Fix your tolerance first: this map is drawn for 10% error in the correlation energy of a model with just two states, a reference and one double excitation. Then you need one ratio, $\delta/|V|$: the Coulomb-energy difference between the states over their coupling.

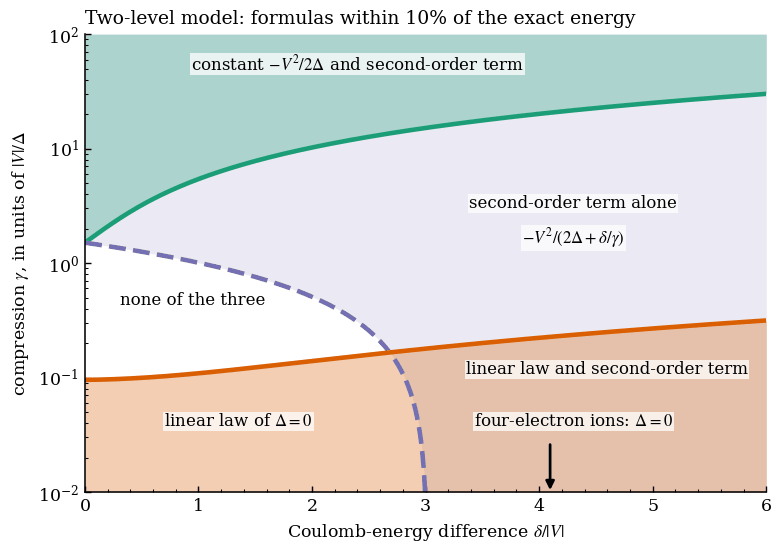

Say yours is 2, and you want the lowest compression at which the constant $-V^2/2\Delta$ will do, where $\Delta$ is the orbital gap. Go straight up from 2 to the solid green curve and read the height on the log scale. Multiply by your $|V|/\Delta$ to get the actual $\gamma$.

If you can't compress that far, keep $\delta$ in the denominator. Your limit is then the dashed curve, at about 0.5, more than a decade lower.

You can even get the dashed limit without the plot. Second order works when the level separation is large enough compared with the coupling. With $g=\gamma\Delta/|V|$, that ratio is

$$2g+\frac{\delta}{|V|},$$

and the dashed curve holds it fixed. Its value is where the curve meets the bottom axis, since $g$ is almost zero there. Subtract your 2, halve the rest, and you recover the 0.5.

So if your $\delta/|V|$ lies to the right of that foot, choose the second-order formula at any compression.